# Does every gap have the same offset?

## The result and the assumption I am testing

A linear transfer-length structure has contacts of width $W$ separated by gaps of nominal length $d_i$. I plot the resistance between neighbouring contacts against $d_i$, fit a straight line, and obtain the sheet resistance $R_{sh}$ from its slope and the transfer length $L_T$ from its intercept. The contact resistivity follows as $\rho_c=R_{sh}L_T^2$.

If every true gap exceeds its nominal value by the same $\delta>0$, the extracted $\rho_c$ has the relative error

$$\frac{\delta}{L_T}+\left(\frac{\delta}{2L_T}\right)^2 .$$

For a small tolerated error $\varepsilon$, the leading term puts the least resolvable value at $R_{sh}(\delta/\varepsilon)^2$.

The assumption I want to drop is the word "same". I let the offset depend on the gap and keep the other premises:

- The current flows in one dimension.
- The metal is an equipotential.
- The sheet resistance is $R_{sh}$ both under the contacts and between them.
- Each contact is long enough to be treated as semi-infinite.
- The resistance readings carry no noise, and the line is an unweighted least-squares fit.

By "gap" I mean the distance between the edges of the two conducting interfaces. A positive relative error means that $\rho_c$ is overestimated.

## Where the assumption enters

I first need the resistance of one pair of contacts. Let $x$ run from the contact edge inward, and let $V(x)$ be the potential of the semiconductor layer relative to the metal. The lateral current $I(x)$ obeys

$$I=-\frac{W}{R_{sh}}\frac{dV}{dx},\qquad \frac{dI}{dx}=-\frac{W V}{\rho_c}.$$

Together these give $V''=V/L_T^2$ with $L_T=\sqrt{\rho_c/R_{sh}}$. In a semi-infinite contact the decaying solution is $V=V_0e^{-x/L_T}$, so the current entering at the edge is $WV_0/(R_{sh}L_T)$. One contact therefore contributes $R_{sh}L_T/W$.

With the true gap written as $d_i+\delta_i$, the resistance of a pair is

$$R_i=\frac{R_{sh}}{W}\left(d_i+\delta_i+2L_T\right).$$

Up to here nothing requires equal offsets. The assumption enters at the fit. If all $\delta_i$ equal $\delta$, the points lie on a line in $d_i$ with the correct slope, and the whole offset goes into the intercept. The fit then returns $L_T+\delta/2$ in place of $L_T$. Squaring this and dividing by $L_T^2$ gives the error stated above.

If the offsets differ, part of them can pass into the slope. The intercept is an extrapolation from the measured gaps to $d=0$, so a slope error reaches it with a lever arm equal to the mean gap. That is the effect I have to calculate.

## The fit with unequal offsets

Let $\bar d$ be the mean nominal gap and let $\delta$ now denote the mean of the $\delta_i$. I define

$$S=\sum_i(d_i-\bar d)^2,\qquad g=\frac{1}{S}\sum_i(d_i-\bar d)(\delta_i-\delta).$$

The number $g$ is the least-squares slope of the offset against the nominal gap. Since a least-squares fit is linear in its data, the fitted slope $b$ and intercept $a$ are

$$b=\frac{R_{sh}}{W}(1+g),\qquad a=\frac{R_{sh}}{W}\left(2L_T+\delta-g\bar d\right).$$

The extraction uses $R_{sh}^{fit}=bW$ and $L_T^{fit}=a/(2b)$, hence $\rho_c^{fit}=Wa^2/(4b)$. Inserting $a$ and $b$ gives

$$\frac{\rho_c^{fit}}{\rho_c}=\frac{1}{1+g}\left(1+\frac{\delta_e}{2L_T}\right)^2,\qquad \delta_e=\delta-g\bar d .$$

This holds for any set of offsets for which $1+g>0$ and the intercept is positive. Two numbers describe all the offsets: their mean and their slope. Any part of the scatter that is uncorrelated with $d_i$ and has zero mean leaves the extracted $\rho_c$ unchanged.

I check one special case by hand. Suppose the offsets are a pure scale error, $\delta_i=\kappa d_i$. Then $\delta=\kappa\bar d$ and $g=\kappa$, so $\delta_e=0$ and $\rho_c^{fit}=\rho_c/(1+\kappa)$. The error no longer depends on $L_T$. This is what a wrong unit of length must do: it rescales the slope and leaves the intercept alone.

## The first correction

Setting $g=0$ returns the original result. Differentiating the ratio with respect to $g$ at $g=0$, with $\delta$ held fixed, gives the first correction to the relative error:

$$\Delta=-g\left(1+\frac{\delta}{2L_T}\right)\left(1+\frac{\delta}{2L_T}+\frac{\bar d}{L_T}\right).$$

To first order in both $\delta/L_T$ and $g$, the total error is

$$\frac{\delta}{L_T}-g\left(1+\frac{\bar d}{L_T}\right).$$

The term $-g$ comes from the wrong sheet resistance and the wrong conversion of intercept to length, taken together. The term $-g\bar d/L_T$ is the lever arm. If the narrow gaps have the larger offsets, $g$ is negative and the correction adds to the error from a positive mean offset. If the wide gaps have the larger offsets, it subtracts.

The ratio of the correction to the leading uniform term is $-g(\bar d+L_T)/\delta$. For negative $g$ it stays above $-g\bar d/\delta$, however short the transfer length. So the quantity to compare with one is $|g|(\bar d+L_T)/\delta$, and a small $|g|$ alone does not justify the assumption.

## Size for Ni on 4H-SiC

I take a model structure: Ni contacts on a conducting 4H-SiC layer, patterned by optical lithography. The assumed sheet resistance is 200 Ω per square and the assumed contact resistivity is 10⁻⁵ Ω cm². The transfer length is then 2.24 µm.

There are five gaps, $d_i=ip$ with $i=1,\dots,5$ and $p=$ 5 µm. I assume the offsets in the table. For equally spaced gaps of this kind, $\delta_e$ can be written as a weighted sum $\sum_i h_i\delta_i$ with

$$h_i=\frac15-\frac{\bar d\,(d_i-\bar d)}{S}.$$

| $i$ | Nominal gap (µm) | Assumed offset (µm) | Weight $h_i$ |
|---|---|---|---|
| 1 | 5 | 0.16 | 4/5 |
| 2 | 10 | 0.11 | 1/2 |
| 3 | 15 | 0.09 | 1/5 |
| 4 | 20 | 0.07 | −1/10 |
| 5 | 25 | 0.07 | −2/5 |

The narrowest gap counts four times as much in $\delta_e$ as it does in the plain mean, and the two widest gaps count negatively. The weights do not contain $p$. Doubling the pitch with the same five offsets would halve $g$ but leave $\delta_e$ where it is.

From the table I obtain:

- mean offset $\delta$: 0.100 µm
- offset slope $g$: −0.00440
- mean gap $\bar d$: 15 µm
- effective offset $\delta_e$: 0.166 µm
- lever-arm ratio $-g\bar d/\delta$: 0.660

For the assumed contact, the uniform-offset formula with the mean offset predicts a relative error of 0.0452. The first correction adds 0.0348. The full expression gives a total of 0.0804, so the actual change is 0.0351. In this model the first correction amounts to more than half of the error it corrects.

## What happens to the resolution limit

For $g<0$ and $\delta_e>0$ the error is positive and falls as $L_T$ grows. The smallest acceptable $L_T$ is therefore the one at which the error equals $\varepsilon$:

$$L_{min}=\frac{\delta_e}{2\left[\sqrt{(1+\varepsilon)(1+g)}-1\right]} .$$

Expanding the square root to first order in $\varepsilon$ and $g$ gives the simpler limit

$$\rho_{min}\approx R_{sh}\left(\frac{\delta-g\bar d}{\varepsilon+g}\right)^2 ,$$

which becomes $R_{sh}(\delta/\varepsilon)^2$ at $g=0$. With a tolerated error $\varepsilon=$ 0.1, I find:

| Offsets | First-order limit (Ω cm²) | Limit from the full expression (Ω cm²) |
|---|---|---|
| All equal to the mean | 2.00 × 10⁻⁶ | 2.10 × 10⁻⁶ |
| As in the table above | 6.03 × 10⁻⁶ | 6.37 × 10⁻⁶ |

The first-order limit rises by a factor of 3.02. I was tempted to expand this factor in $g$ as well, which gives

$$1-2g\left(\frac{\bar d}{\delta}+\frac1\varepsilon\right).$$

Its value is 2.41, which falls short of the unexpanded factor. The reason is visible in the expansion: $g$ appears multiplied by $\bar d/\delta$ and by $1/\varepsilon$. I therefore keep the quotient.

There is also a floor. As $L_T\to\infty$ the error tends to $-g/(1+g)$, here 0.00442. For negative $g$, a tolerance at or below this floor cannot be met by any value of $\rho_c$. The uniform-offset formula has no such floor, because its error vanishes for long transfer lengths.

Contact resistivity $\rho_c$ is varied in the plot, which shows the relative error from the full expression for the tabulated offsets and for equal offsets with the same mean, at a fixed sheet resistance of 200 Ω per square and with the same five gaps. The curves cross the tolerance $\varepsilon=$ 0.1 at 6.37 × 10⁻⁶ Ω cm² and 2.10 × 10⁻⁶ Ω cm², respectively. Towards large $\rho_c$ the curve for the tabulated offsets bends towards its floor, while the one for equal offsets keeps falling.

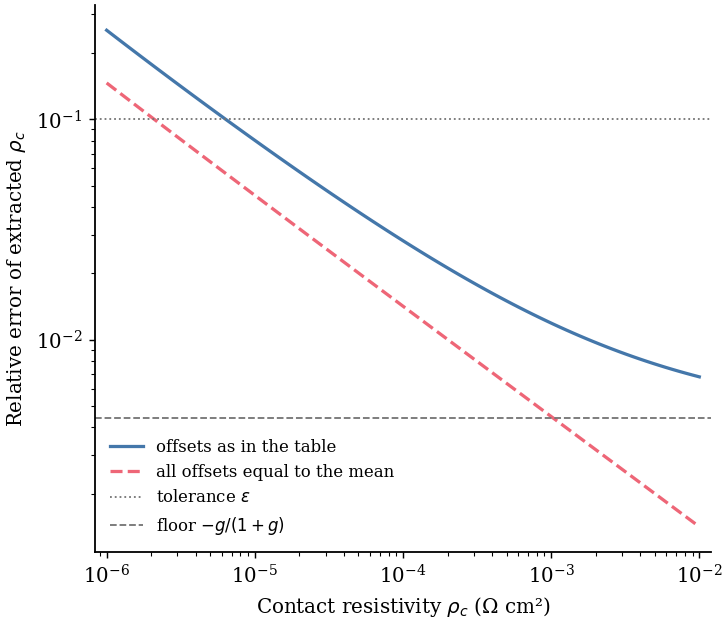

## Can the fit itself warn me?

The residuals of the resistance fit are

$$r_i=\frac{R_{sh}}{W}\left[\delta_i-\delta-g(d_i-\bar d)\right].$$

If the offsets lie on a straight line in $d_i$, every residual is zero while $g$ and its error remain. A straight plot therefore does not test the assumption. Measuring the individual gaps does test it.

For the assumed offsets, measuring only the mean offset is a partial cure. If I add $\delta$ to every nominal gap and fit again, the slope is unchanged and the intercept becomes

$$\frac{R_{sh}}{W}\left[2L_T-g(\bar d+\delta)\right].$$

The mean offset has gone, but the lever-arm term has stayed. For the model contact the relative error drops from 0.0804 to 0.0345. If I instead plot $R_i$ against the individually measured gaps $d_i+\delta_i$, the points lie on the line with slope $R_{sh}/W$ and intercept $2R_{sh}L_T/W$, and both errors vanish under the premises listed at the start.

My conclusion for this model is that the uniform-offset limit needs a second input besides $\delta$, namely the slope $g$. The condition for using $R_{sh}(\delta/\varepsilon)^2$ unchanged is that both $|g|\bar d/\delta$ and $|g|/\varepsilon$ are much smaller than one. The assumed offsets fail the first of these.